Orbital invariance of truncated coupled cluster: a wrong shortcut for a bond pair of water

The attempt in section 2 is wrong. In it I carry the orbital invariance of rank-truncated coupled cluster (CC) over to pair CCD, and conclude that the rotation to natural virtual orbitals can be skipped. The equations of section 1 are sound, and both the attempt and its repair rest on them.

1. Conventions and model

Orbitals are orthonormal, energies are in hartree (Eh) and angles are in radians. The reference determinant is Φ. The labels i, j, k, l denote its occupied orbitals, a, b, d, e the virtual ones, and p, q, r, s either kind. The cluster operator T is a linear combination of chosen excitation operators τ_μ, and the CC equations are

E = ⟨Φ|H̄|Φ⟩,   R_μ = ⟨τ_μΦ|H̄|Φ⟩ = 0,   H̄ = exp(−T) H exp(T).   (1)

CCD retains all double excitations, and CCSD all singles and doubles. Pair CCD (pCCD) retains those doubles that move both electrons of one spatial orbital into one other spatial orbital. I evaluate it in the orbitals given, without optimising them.

My setting is the valence correlation of H₂O in natural virtual orbitals. I model it by one O–H bond pair: two electrons in a real spatial orbital φ₀, with two real virtual orbitals φ₁ and φ₂. The other electrons are frozen and absorbed in the one-electron operator h. All parameters are assumed, so every number below belongs to this model and is no property of the real molecule.

The two-electron integrals, in chemists' notation, have two parts. The first is (pq|rs) = J δ_pq δ_rs, which has the same form in every real orthonormal basis. The second is (a0|b0) = K_ab, with its partners under the index symmetry of real integrals. All others vanish. The Fock matrix f_pq = h_pq + 2(pq|00) − (p0|0q) then has

f₀₀ = h₀₀ + J,   f_ab = h_ab + 2Jδ_ab − K_ab.

I take h_0a = 0, so that f_0a = 0 and Φ meets the Hartree–Fock condition. In the canonical virtual basis f₁₂ = 0, and the assumed values, in Eh, are

f₀₀ = −0.7,   f₁₁ = 0.2,   f₂₂ = 1.0,   J = 0.5,
K₁₁ = 0.04,   K₂₂ = 0.15,   K₁₂ = 0.06.

For two electrons a doubles operator has T²Φ = 0. The singlet CCD function therefore has the spatial part

Ψ = φ₀(r₁)φ₀(r₂) + Σ_ab t_ab φ_a(r₁)φ_b(r₂),

with t a real symmetric 2 × 2 matrix, and (1) reduces to the projections of (H − E)Ψ on Φ and on the doubles. I write E = E₀ + ε, with the reference energy E₀ = 2h₀₀ + J. The reference couples to φ_aφ_b through K_ab, and within the doubles H acts as ht + th + Jt, with h restricted to the virtual block. Hence

ε = tr(Kt),   R = K + At + tA − εt = 0,   (2)

A_ab = h_ab − h₀₀δ_ab = f_ab − (f₀₀ + J)δ_ab + K_ab.   (3)

In the orthonormal basis φ₀φ₀, φ₁φ₁, φ₂φ₂, (φ₁φ₂ + φ₂φ₁)/√2, equation (2) is the eigenvalue problem Mx = εx. Here x = (1, t₁₁, t₂₂, √2 t₁₂), and the rows of M are

( 0,  K₁₁,  K₂₂,  √2 K₁₂ )
( K₁₁,  2A₁₁,  0,  √2 A₁₂ )
( K₂₂,  0,  2A₂₂,  √2 A₁₂ )
( √2 K₁₂,  √2 A₁₂,  √2 A₁₂,  A₁₁ + A₂₂ ).   (4)

At the assumed values A is positive definite. So is the doubles block of M, whose eigenvalues are sums of two eigenvalues of A. By Cauchy's interlacing theorem M has at most one negative eigenvalue. It does have one, because its first diagonal element is zero and its first row is not. This root is the CCD correlation energy ε_CCD.

For pCCD I set t = diag(p₁, p₂) and impose the two diagonal equations of (2). That strikes out the last row and column of M and leaves

p_a = −K_aa/(2A_aa − ε_p),   ε_p = −Σ_a K_aa²/(2A_aa − ε_p),   (5)

where I again take the negative root.

A rotation of the virtual orbitals is

φ′₁ = cosθ φ₁ + sinθ φ₂,   φ′₂ = −sinθ φ₁ + cosθ φ₂,   (6)

or φ′_a = Σ_b φ_b V_ba. It gives K′ = VᵀKV and A′ = VᵀAV. The canonical basis is θ = 0.

2. The attempt (wrong)

Step 1. The virtual block of the spin-summed one-particle density matrix of the normalised Ψ is

γ = 2t²/(1 + tr t²).

The natural virtual orbitals are its eigenvectors. Since t is real and symmetric, a rotation through some angle θ_n diagonalises t, and γ with it.

Step 2. The CCD energy is unchanged by a rotation among the virtual orbitals, so I may evaluate it at θ_n.

Step 3. At θ_n the CCD amplitude matrix is diagonal. It has the pair form and satisfies the diagonal equations of (2), so it solves pCCD as well. Thus ε_p(θ_n) = ε_CCD.

Step 4. Pair CCD is a truncated CC method too, so its energy is also unchanged by a rotation among the virtual orbitals: ε_p(θ_n) = ε_p(0).

Step 5. I therefore need neither the natural orbitals nor the amplitude t₁₂. Solving (5) with the canonical integrals gives p₁ = -0.04494 and p₂ = -0.05535, and I conclude

ε_CCD = ε_p(θ_n) = -0.010100 Eh.   (wrong)

3. The symptom

The conclusion can be tested with the numbers already in hand. The vector y = (1, p₁, p₂, 0) has the Rayleigh quotient ε_p with respect to M. If ε_p were the lowest eigenvalue of M, the Rayleigh–Ritz principle would make y an eigenvector, and the equation I left out would be satisfied. Its residual is

ρ = R₁₂ = K₁₂ + A₁₂(p₁ + p₂).   (7)

In the canonical basis I find ρ = 0.05398 Eh. It is not zero, so my supposed CCD solution fails one of the CCD equations.

The same residual shows that ε_p depends on the angle. Since ε_p is an eigenvalue of a symmetric 3 × 3 matrix with eigenvector (1, p₁, p₂), the Hellmann–Feynman theorem gives

dε_p/dθ = 2 Σ_a (p_a dK′_aa/dθ + p_a² dA′_aa/dθ)/(1 + p₁² + p₂²).

At θ = 0, equation (6) gives dK′₁₁/dθ = 2K₁₂ and dK′₂₂/dθ = −2K₁₂, and likewise for A. The numerator becomes 4K₁₂(p₁ − p₂) + 4A₁₂(p₁² − p₂²), so that

dε_p/dθ = 4(p₁ − p₂)ρ/(1 + p₁² + p₂²).   (8)

This is 0.00224 Eh per radian, whereas an invariant energy has zero slope.

To see the whole change, I solve (4) in the canonical basis and get

t₁₁ = -0.04073,   t₂₂ = -0.05395,   t₁₂ = -0.03012.

The rotated element is t′₁₂ = ½(t₂₂ − t₁₁) sin2θ + t₁₂ cos2θ. It vanishes when

tan 2θ_n = 2t₁₂/(t₁₁ − t₂₂),

which gives θ_n = −0.677 rad. The two natural occupations are 5.41 × 10⁻⁴ and 0.0121. They differ, so the natural virtuals are fixed up to sign and order. I now solve both methods afresh in three bases.

Canonical, θ = 0:   ε_p = -0.010100 Eh,   ε_CCD = -0.013336 Eh
Halfway, θ = θ_n/2:   ε_p = -0.012111 Eh,   ε_CCD = -0.013336 Eh
Natural, θ = θ_n:   ε_p = -0.013336 Eh,   ε_CCD = -0.013336 Eh

CCD stays where it is, while pCCD moves and meets it in the natural basis. A forgotten off-diagonal Fock element cannot be the cause of the drift, because f′₁₂ does not occur in (5).

The plot below shows both correlation energies against the rotation angle θ, with the Hamiltonian held at the assumed values and the three bases just listed marked on the pCCD curve. The CCD energy is a horizontal line, which the pCCD curve touches from above at the natural angle θ_n = −0.677 rad. At the canonical angle θ = 0 the curve lies 0.00324 Eh higher, although step 4 claims that it is flat.

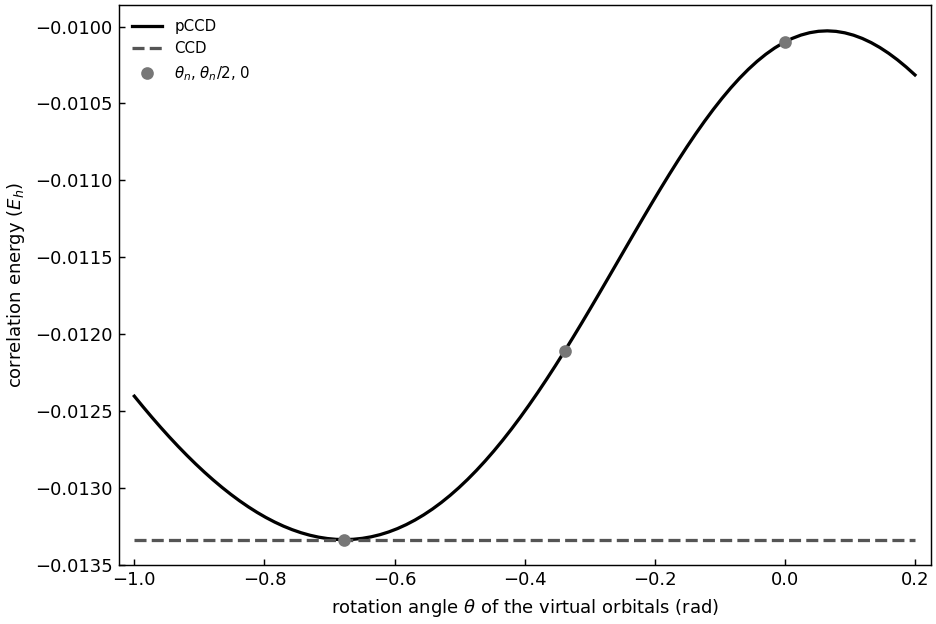

4. The faulty line

Step 4 is the faulty line. I let the word "truncated" stand for two different operations. CCD cuts the excitations by rank, which counts the electrons moved from the occupied space to the virtual space. Pair CCD makes a further selection within rank two, by asking that two orbital labels be equal, and that condition refers to a particular basis.

Let c† and c be creation and annihilation operators, and α and β the two spins. The pair excitations are P_a = c†_aα c†_aβ c_0β c_0α. Inserting (6) gives

P′₁ = cos²θ P₁ + sin²θ P₂ + sinθ cosθ Q,   (9)

Q = (c†_1α c†_2β + c†_2α c†_1β) c_0β c_0α.

The operator Q puts the two electrons into different orbitals and is linearly independent of P₁ and P₂. Unless sinθ cosθ = 0, which merely changes signs or order of the orbitals, the new pair operators span a different space from the old ones. Pair CCD at θ_n and pair CCD at θ = 0 are two different approximations.

The amplitudes say the same. In the natural basis the solution is diagonal, with t′₁₁ = -0.01650 and t′₂₂ = -0.07818. Rotated back to the canonical basis, it acquires the element

t₁₂ = (t′₁₁ − t′₂₂) sinθ_n cosθ_n = -0.03012.

Canonical pCCD has no place for this amplitude, and step 4 threw it away.

5. The mended derivation

I return to any number of electrons and to spin-orbitals. The premises are a fixed Hamiltonian in a fixed finite orbital space, a single reference determinant, and separate unitary transformations U and V of the occupied and the virtual orbitals:

φ′_i = Σ_j φ_j U_ji,   φ′_a = Σ_b φ_b V_ba.

The operators that make up an excitation transform as

c′_i = Σ_j c_j U*_ji,   c′†_a = Σ_b c†_b V_ba.   (10)

The new reference is Φ′ = (det U)Φ. Since |det U| = 1, this phase cancels between bra and ket in (1). The operator H is unchanged, provided all its integrals are transformed and kept.

Let S be the linear span of the retained excitation operators. By linearity, the amplitude equations say that T lies in S and that ⟨τΦ|H̄|Φ⟩ = 0 for every τ in S. This statement mentions H, Φ and S, but no basis of S. Suppose now that the same selection rule, applied to the primed orbitals, produces the same span:

S′ = S.   (11)

Then an operator T solves the primed equations if and only if it solves the unprimed ones. Both give the same H̄ and hence the same energy, solution by solution. Condition (11) is the premise I failed to check.

For a truncation by rank it holds. An excitation of rank n is a product of n virtual creators and n occupied annihilators. By (10), its primed version is a linear combination of unprimed excitations of the same rank n. The inverse transformation gives the converse. Each complete rank is thus mapped onto itself, and so is any sum of complete ranks. This proves the invariance of CCD, of CCSD and of every higher truncation by rank.

The amplitudes follow from requiring T to be the same operator in both bases. For

T₂ = ¼ Σ t_ij^ab c†_a c†_b c_j c_i,

equation (10) and unitarity give

t′_ij^ab = Σ_klde V*_da V*_eb U_ki U_lj t_kl^de.   (12)

At any rank there is one factor V* for each virtual index and one factor U for each occupied index. The residual R_ij^ab = ⟨Φ|c†_i c†_j c_b c_a H̄|Φ⟩ obeys the same law, as the adjoints of (10) show. If all its components vanish in one basis, they all vanish in the other. In my model these laws read t′ = VᵀtV and R′ = VᵀRV, and tr(K′t′) = tr(Kt). They also show what goes wrong for pCCD: a matrix R with zero diagonal and ρ ≠ 0 does not keep its zero diagonal under a general rotation.

The proviso on H matters for the Fock operator. The commutator of its occupied and virtual blocks with T₂ contributes to the doubles residual the terms

Σ_d (f_ad t_ij^db + f_bd t_ij^ad) − Σ_k (f_ki t_kj^ab + f_kj t_ik^ab).   (13)

In canonical orbitals these reduce to (f_aa + f_bb − f_ii − f_jj) t_ij^ab. In other orbitals the off-diagonal f_ij and f_ab must be kept, since deleting them changes H. For the natural virtuals of the model,

f′₁₂ = (f₂₂ − f₁₁) sinθ_n cosθ_n = −0.391 Eh.

Keeping this element gives the CCD energy listed in section 3. Deleting it from A′ gives -0.014846 Eh, which is too low by 0.00151 Eh.

Steps 1 to 3 of the attempt now stand, with step 2 proved. Step 4 must be replaced by an inequality. In every virtual basis ε_p is the lowest eigenvalue of a principal submatrix of M, so the Rayleigh–Ritz principle gives

ε_p(θ) ≥ ε_CCD.   (14)

The lowest root of M is nondegenerate, so equality holds if and only if its eigenvector has no fourth component, that is, t′₁₂ = 0.

Step 3 and the bound (14) use the premise of a single correlated pair. With several occupied spatial orbitals there is an amplitude matrix for each choice of i and j, and pCCD omits all those with i ≠ j. A unitary transformation of the virtual indices cannot turn a nonzero matrix into zero, so natural virtuals cannot remove those amplitudes. The invariance proof for complete ranks does not use this premise.

6. The size of the error

The difference between the two energies has a closed form. The pair vector y satisfies the first three rows of the eigenvalue problem, and the fourth row leaves the residual (7):

(M − ε_p)y = (0, 0, 0, √2 ρ).

I take the scalar product with the CCD eigenvector x. Since M is symmetric, the left side becomes (ε_CCD − ε_p) x·y, and the right side is 2t₁₂ρ. Therefore

ε_p − ε_CCD = −2t₁₂ρ/(1 + t₁₁p₁ + t₂₂p₂).   (15)

The error is set by the product of the amplitude I discarded and the residual I ignored. Equation (15) holds in any virtual basis, with all quantities taken in that basis, and it gives zero at θ_n. In the canonical basis it gives 0.00324 Eh, or 88.1 meV, equal to the difference of the two separately computed roots.

The mended answer for the model bond pair is

ε_CCD = ε_p(θ_n) = -0.013336 Eh,

in place of the wrong -0.010100 Eh. The shortcut lost 24.3 percent of the correlation energy.

7. Frozen core and occupied–virtual mixing

A frozen core is another selection by orbital labels: S contains no operator that annihilates a core electron. If S consists of complete ranks of excitations from the active occupied space, rotations within the core, within the active occupied space and within the virtual space satisfy (11), because by (10) they map each such rank onto itself. A rotation between core and valence leaves Φ unchanged, but puts a core annihilator into the active excitations and so violates (11).

To measure the effect I add to the model a doubly occupied orbital φ_c, standing for the oxygen core, with an assumed f_cc = −20 Eh. It has no off-diagonal Fock elements and no two-electron integrals beyond the J part, and the other Fock elements keep their values. No term of H changes the occupation of φ_c. The amplitudes already found therefore solve the four-electron CCD equations too, with correlation energy ε_CCD. By section 5 this four-electron energy survives any mixing of the two occupied orbitals.

Now I form

φ′₀ = cosω φ₀ + sinω φ_c,   φ′_c = −sinω φ₀ + cosω φ_c,

and freeze φ′_c. The reference energy and the Fock operator are unchanged. The active pair again obeys (2) and (3), with the replacements

K → cos²ω K,   f₀₀ → cos²ω f₀₀ + sin²ω f_cc.   (16)

For ω = 0.1 rad the active occupied level moves to −0.892 Eh, and the frozen-core CCD correlation energy becomes -0.011111 Eh. Claiming invariance here would be an error of 0.00223 Eh, or 16.7 percent of the model's correlation energy.

Mixing occupied with virtual orbitals breaks an earlier premise, because Φ′ is then no longer a multiple of Φ. I rotate φ₀ and φ₁ into each other through χ = 0.1 rad, in the manner of (6), and solve two-electron CCD from the new reference. Measured from the original E₀, its total energy is -0.002597 Eh instead of -0.013336 Eh, so truncation by rank does not protect the energy against this mixing.

Invariance returns when all ranks up to the number of electrons are kept. Every eigenstate of H that overlaps the reference can then be written as a multiple of exp(T)Φ, and the CC energy is its eigenvalue, which does not depend on the orbital basis. For two electrons this full limit is CCSD. The model ground state is Ψ, whose overlap with the rotated reference is cos²χ + t₁₁ sin²χ = 0.990. As this is not zero, CCSD from the rotated reference has the same total energy as before, -0.013336 Eh measured from E₀.